# The thickness ceiling set by the area penalty of through-silicon vias

**1. The statement and its premises.** A die of area $A$ and uniform silicon thickness $t$ carries $n$ vias, which may claim at most a fraction $f$ of its area, with $0<f\le 1$. The result to be derived is

$$t\;\le\; t_*=a\left[\sqrt{\frac{fA}{n}}-2k\right]. \tag{1}$$

It rests on four premises.

- **P1, shape.** Via $i$ is a right circular cylinder of diameter $d_i$, normal to the die face and crossing the whole thickness, so that its length is $t$. The diameter is that of the hole in the silicon.
- **P2, aspect ratio.** Aspect ratio means length divided by diameter. No via exceeds a given value $a>0$, so $t/d_i\le a$. Vias "of aspect ratio $a$" are the case of equality.
- **P3, cell.** Each via is centred in a square cell that is closed to transistors. The shortest distance from the via wall to each side of the cell is the keep-out margin $k\ge 0$, which is the same for all vias and independent of $d_i$ and $t$.
- **P4, budget.** The cells lie within the die, do not overlap, and have a total area of at most $fA$.

The quantities $a$, $k$, $f$, $A$ and $n$ are held fixed while $t$ is varied.

**2. Why the margin is counted twice.** A line through the via axis, parallel to one edge of the cell, crosses a margin, the via and a second margin. The side $w_i$ and the area of the cell are therefore

$$w_i=d_i+2k,\qquad w_i^2=d_i^2+4kd_i+4k^2. \tag{2}$$

The three terms of the area are the square circumscribed about the via, four strips of size $k$ by $d_i$ along its sides, and four corner squares of side $k$. The budget is charged for the whole cell, so the circular cross-section $\pi d_i^2/4$ does not enter and (1) contains no $\pi$. The corner term is independent of the diameter and remains as the via shrinks.

**3. How a thickness gets into an area budget.** Multiplying the inequality of P2 by the positive number $d_i/a$ gives $d_i\ge t/a$. The thickness thus sets a smallest diameter. Adding $2k$ to both sides gives $w_i\ge t/a+2k$, and since both sides are positive the inequality survives squaring. Cells that do not overlap have additive areas, so P4 yields the chain

$$n\left(\frac{t}{a}+2k\right)^2\;\le\;\sum_{i=1}^{n}w_i^2\;\le\; fA. \tag{3}$$

Equal diameters were not assumed. The left inequality becomes an equality when every via has the smallest diameter $t/a$, and it is strict if any via is wider. The least fraction of the die that the vias can claim at thickness $t$, called the area penalty, is then

$$\phi(t)=\frac{n}{A}\left(\frac{t}{a}+2k\right)^2, \tag{4}$$

and the budget requires $\phi(t)\le f$.

**4. Which square root to take.** Define the length

$$L=\sqrt{\frac{fA}{n}}, \tag{5}$$

the side of the square that each via receives when the budget is shared equally. Dividing (3) by $n$ gives $(t/a+2k)^2-L^2\le 0$. This difference of two squares factorises, and multiplication by $a^2$ turns it into

$$\bigl[t-a(L-2k)\bigr]\,\bigl[t+a(L+2k)\bigr]\le 0. \tag{6}$$

The second bracket is positive for every $t>0$, so its root is not a thickness. Dividing by that bracket preserves the direction of the inequality and leaves

$$t\le a(L-2k),$$

which is (1). Each factor now has a meaning: $L$ is the side available per via, $L-2k$ is the diameter left after both margins are taken out, and $a$ converts this diameter into the greatest length that a via may have.

**5. What a negative bracket means.** A positive thickness can satisfy (1) when $L>2k$. For $k>0$, squaring this condition and using (5) shows it to be equivalent to

$$n<n_c=\frac{fA}{4k^2}. \tag{7}$$

At $n=n_c$ the corner squares of (2) use up the whole budget. For $n\ge n_c$ no positive thickness satisfies the premises. Because $n_c$ contains neither $t$ nor $a$, neither thinning nor a higher aspect ratio can remove this obstruction.

The same inequality (3) can be solved for other unknowns. At a prescribed thickness it bounds the via count from above and, provided $L>2k$, the aspect ratio from below:

$$n\le\frac{fA}{(t/a+2k)^2},\qquad a\ge\frac{t}{L-2k}. \tag{8}$$

The bound on $n$ rises towards $n_c$ as $t/a$ tends to zero.

**6. Whether the ceiling can be reached.** Comments 3 and 4 prove that (1) is necessary. To prove it sufficient, the cells must also be shown to fit on the die. Take a square die and $L>2k$, and give every via the diameter $t_*/a=L-2k$. Each cell then has side $L$, and the total area $nL^2$ equals $fA$.

A row across the die holds $\lfloor\sqrt{A}/L\rfloor=\lfloor\sqrt{n/f}\rfloor$ cells, where $\lfloor z\rfloor$ is the integer part of $z$. A square grid holds the square of this number. Since $\lfloor z\rfloor>z-1$, the grid has room for $n$ cells if $\sqrt{n/f}-1\ge\sqrt n$, that is, if

$$f\le\left(1+\frac{1}{\sqrt n}\right)^{-2}. \tag{9}$$

For any smaller thickness, vias of diameter $t/a$ can keep the same centres, and their smaller cells still fit. On a square die that obeys (9), the admissible thicknesses therefore fill the interval $0<t\le t_*$.

**7. How the ceiling responds to each parameter.** Let $\xi=2k/L$ be the share of the cell side taken by the margins at the ceiling. By (5) and (7), $\xi=\sqrt{n/n_c}$, and $t_*=aL(1-\xi)$ with $0\le\xi<1$. Equation (5) gives $n\,\partial L/\partial n=-L/2$ and $f\,\partial L/\partial f=A\,\partial L/\partial A=L/2$. Differentiating $t_*=a(L-2k)$ and dividing by $t_*$ then gives

$$\frac{\partial\ln t_*}{\partial\ln f}=\frac{\partial\ln t_*}{\partial\ln A}=-\frac{\partial\ln t_*}{\partial\ln n}=\frac{1}{2(1-\xi)}, \tag{10}$$

$$\frac{\partial\ln t_*}{\partial\ln k}=-\frac{\xi}{1-\xi},\qquad \frac{\partial\ln t_*}{\partial\ln a}=1. \tag{11}$$

At $k=0$ the ceiling varies as $n^{-1/2}$. A positive margin makes the relative fall steeper, and the exponent in (10) diverges as $n$ approaches $n_c$. For a finite step, quadrupling the via count halves $L$ and leaves the margins unchanged, so that

$$t_*(4n)=a\left(\frac L2-2k\right)=\frac{t_*(n)}{2}-ak. \tag{12}$$

**8. Which depth and which diameter the ratio refers to.** Replace P2 by a limit on the opening that is to be filled with metal. Let this opening be blind, with depth $t+\delta$, the extra depth $\delta$ being removed when the wafer is thinned from the back. Let a liner of thickness $\ell$ coat the wall, so that the opening has diameter $d_i-2\ell$. The limit $(t+\delta)/(d_i-2\ell)\le a$ gives $d_i\ge(t+\delta)/a+2\ell$. Using this smallest diameter in comments 3 and 4 gives

$$t\le a\bigl[L-2(k+\ell)\bigr]-\delta. \tag{13}$$

The liner acts as an addition to the margin and lowers the ceiling by $2a\ell$. The extra depth lowers it by $\delta$, without the factor $a$, because it is already measured along the via.

**9. Whether unequal margins may be averaged.** Return to P2, and let via $i$ have its own margin $k_i$. Write $\bar k$ for the mean of the margins and $v=n^{-1}\sum_i(k_i-\bar k)^2$ for their variance. The smallest side of cell $i$ is $(t/a+2\bar k)+2(k_i-\bar k)$. When these sides are squared and summed, the cross term vanishes because the deviations from the mean add to zero:

$$\sum_i\left(\frac ta+2k_i\right)^2=n\left[\left(\frac ta+2\bar k\right)^2+4v\right].$$

This sum may not exceed $nL^2$. For $L^2>4(\bar k^2+v)$, which is the condition for a positive thickness, it follows that

$$t\le a\left[\sqrt{L^2-4v}-2\bar k\right]. \tag{14}$$

Inserting the mean margin into (1) therefore overstates the ceiling whenever the margins differ.

**10. Why the cells must not overlap.** Replace P4 by a budget on the area that the cells cover jointly, so that shared ground is counted once. Take a common margin $k$ and a common diameter $d$, and arrange the vias in $n/m^2$ separate square blocks of $m$ by $m$, where $m^2$ divides $n$. Let the gap between neighbouring via walls be $g$, with $0<g\le 2k$.

Neighbouring cells then touch or overlap, and each block covers a full square. Its side consists of $m$ diameters, $m-1$ gaps and two outer margins. Each block is entitled to the area $m^2L^2$, so

$$md+(m-1)g+2k\le mL.$$

Solving for $d$ and using $t\le ad$ gives

$$t\le a(L-2k)+a\left(1-\frac1m\right)(2k-g). \tag{15}$$

The added term vanishes for $m=1$ or $g=2k$, which are the cases without overlap, and it is positive otherwise. The ban on overlap in P4 is thus needed for (1).

**11. Where a margin can come from.** P3 treats $k$ as independent of the diameter. A margin defined by thermal stress can be calculated in the following model.

One infinitely long via of radius $R=d/2$, without a liner, is bonded to an unbounded isotropic host that is free of stress far away. The via is a cubic crystal with elastic constants $C_{11}$ and $C_{12}$, and one cube axis lies along the via axis $z$. The host has Lamé constant $\Lambda$ and shear modulus $G$. Both are linearly elastic, with constants independent of temperature and linear expansion coefficients $\alpha_v$ and $\alpha_h$ respectively. The temperature differs uniformly by $\Delta T$ from that of the stress-free state. Tensile stress is positive.

Strains are measured from the freely expanded host. On this convention the via, if released, would take in every direction the misfit strain

$$\varepsilon_0=(\alpha_v-\alpha_h)\,\Delta T.$$

The axial strain is taken as uniform and common to both bodies. It is zero because the distant host is unstressed.

In the host, a radial displacement $u(r)$ produces the radial strain $u'$ and the hoop strain $u/r$, where the prime denotes the derivative with respect to $r$. Hooke's law reads

$$\sigma_{rr}=\Lambda\left(u'+\frac ur\right)+2Gu',\qquad \sigma_{\theta\theta}=\Lambda\left(u'+\frac ur\right)+2G\frac ur.$$

Radial equilibrium, $\sigma_{rr}'+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$, becomes $(\Lambda+2G)(u'+u/r)'=0$. Its solutions are combinations of $r$ and $1/r$, and the condition at infinity removes the first. Writing the wall displacement as $eR$ gives $u=eR^2/r$. The dilatation $u'+u/r$ vanishes, and hence

$$\sigma_{rr}=-\sigma_{\theta\theta}=-2Ge\,\frac{R^2}{r^2}. \tag{16}$$

Inside the via, take $u=er$, which matches the host at the wall. The elastic strains along the cube axes are $e-\varepsilon_0$, $e-\varepsilon_0$ and $-\varepsilon_0$, with no shear, so

$$\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})\,e-(C_{11}+2C_{12})\,\varepsilon_0.$$

This uniform stress satisfies equilibrium. Its two in-plane components are equal, so the traction on the wall is radial and the same all round. Equating it to $\sigma_{rr}(R)=-2Ge$ fixes $e$, and with it the magnitude $s=2G|e|$ of the wall stress:

$$e=\frac{(C_{11}+2C_{12})\,\varepsilon_0}{C_{11}+C_{12}+2G},\qquad s=\frac{2G\,(C_{11}+2C_{12})\,|\varepsilon_0|}{C_{11}+C_{12}+2G}. \tag{17}$$

The wall stress is independent of the via radius.

**12. The ceiling when the margin grows with the via.** Adopt the rule that a cell must contain every point of the host at which the radial stress of its own via, calculated in isolation by (16), exceeds a limit $\sigma_c$ in magnitude. The equation $sR^2/r^2=\sigma_c$ gives

$$r=\eta R,\qquad \eta=\sqrt{s/\sigma_c}. \tag{18}$$

For $\eta>1$ the excluded region is bounded by a circle of diameter $\eta d$, and the margin must be at least $(\eta-1)d/2$. Require also a fixed minimum margin $k_0>0$. In place of P3, the side of the cell is then

$$w(d)=\max(d+2k_0,\ \eta d).$$

This function increases with $d$, so the argument of comment 3 still applies and gives $w(t/a)\le L$. A maximum lies below a bound when both of its entries do, and therefore

$$t\le a\,\min\left(L-2k_0,\ \frac L\eta\right). \tag{19}$$

For $\eta\le1$ the first entry is the smaller, and (1) holds with $k=k_0$. For $\eta>1$ the second entry is the smaller when $2k_0/L<1-1/\eta$. With $n_c$ evaluated at $k=k_0$, this condition reads

$$n<n_\times=n_c\left(1-\frac1\eta\right)^2. \tag{20}$$

Below $n_\times$ the stress rule sets the ceiling, which varies as $n^{-1/2}$. Between $n_\times$ and $n_c$ the fixed margin sets it.

**13. Numerical illustration: a logic die with copper vias.** Take a square die of area 400 mm² with 100000 copper vias of aspect ratio 10, an area budget $f=$ 0.03, and an assumed fixed margin $k=k_0=$ 2 µm. Each via is entitled to 120 µm², so (5) gives $L=$ 11.0 µm. The margins leave a diameter of 6.95 µm, and (1) gives the ceiling

$t_*=$ **69.5 µm**.

The via count lies below $n_c=$ 7.50 × 10⁵, and $f$ lies below the value 0.994 of the right side of (9), so this ceiling can be reached. The margins take the share $\xi=$ 0.365 of the cell side. By (10) and (11), the logarithmic derivative of the ceiling is −0.788 with respect to the via count and −0.575 with respect to the margin. By (12), four times as many vias would lower the ceiling to 14.8 µm.

For the stress rule, use the compiled copper values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke, room temperature) and $\alpha_v=$ 16.5 ppm/K (Kaye and Laby, 293 K). Represent the die by a model host with assumed values $G=$ 60 GPa and $\alpha_h=$ 3 ppm/K. Assume also a cooling of 100 K from the stress-free state and a limit $\sigma_c=$ 40 MPa. The stresses and ceilings that follow from these assumptions belong to the model.

The misfit strain is $\varepsilon_0=$ −0.00135. Equations (16) and (17) give a tensile radial stress of 162 MPa at the wall, and (18) gives $\eta=$ 2.02. The via count lies below $n_\times=$ 1.90 × 10⁵, so the stress rule sets the ceiling in (19), at **54.4 µm**. The corresponding diameter is 5.44 µm and the margin is 2.76 µm, which exceeds $k_0$.

The via count $n$ is varied in the figure, which shows the two entries of (19) and the margin-free ceiling $aL$ for $A=$ 400 mm², $f=$ 0.03, $a=$ 10, $k_0=$ 2 µm and $\eta=$ 2.02. The lowest curve is the ceiling: the stress limit, falling as $n^{-1/2}$, up to $n_\times=$ 1.90 × 10⁵, and the fixed margin beyond it. The fixed-margin curve reaches zero at $n_c=$ 7.50 × 10⁵, past which no positive thickness meets the budget.

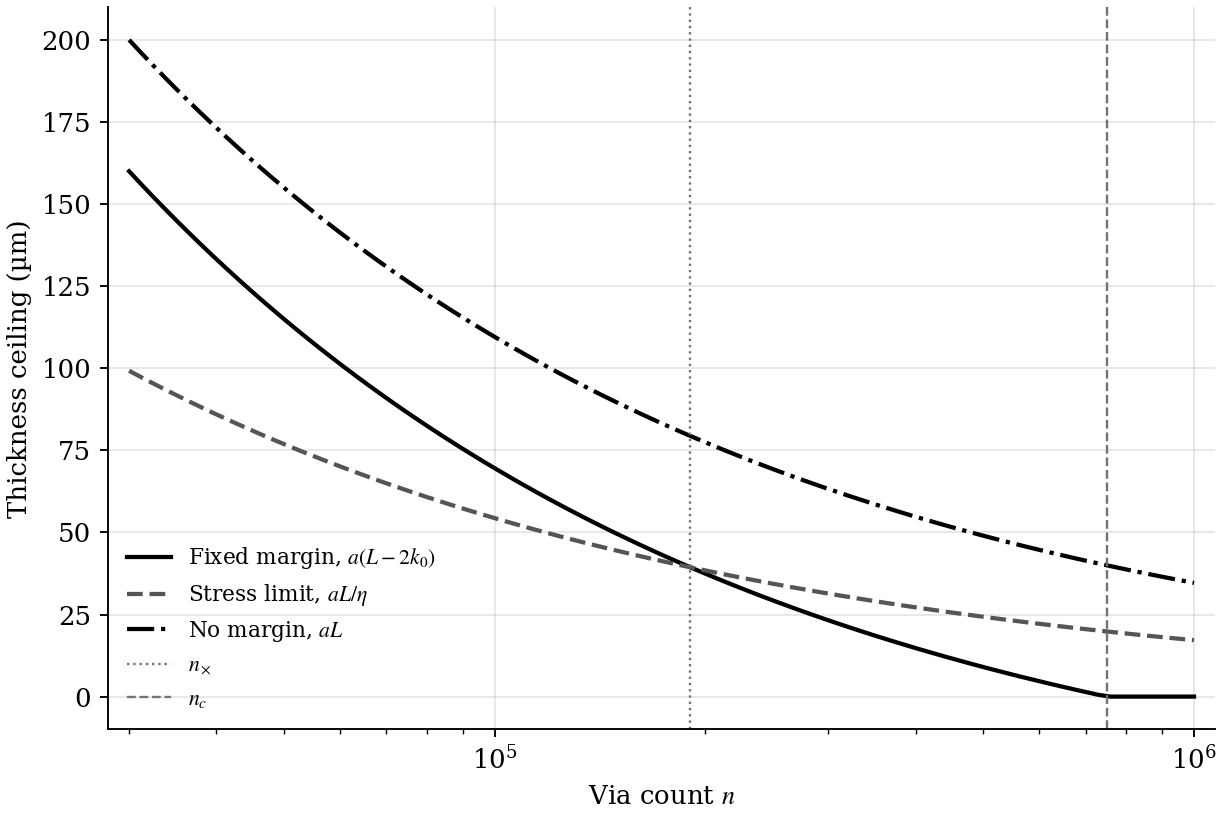

The table gives the area penalty at three thicknesses, calculated from (4) for the fixed margin and as $n\,w(t/a)^2/A$ with the stress rule included.

| Thickness (µm) | Via diameter (µm) | Penalty, fixed margin (%) | Penalty, with stress rule (%) |
|---|---|---|---|
| 50 | 5 | 2.02 | 2.54 |
| 60 | 6 | 2.50 | 3.66 |
| 100 | 10 | 4.90 | 10.2 |

A thickness of 50 µm meets the budget under both rules. A thickness of 60 µm meets it with the fixed margin and exceeds it with the stress rule. A thickness of 100 µm exceeds it under both, and by (8) it would need an aspect ratio of at least 14.4 to meet the budget with the fixed margin.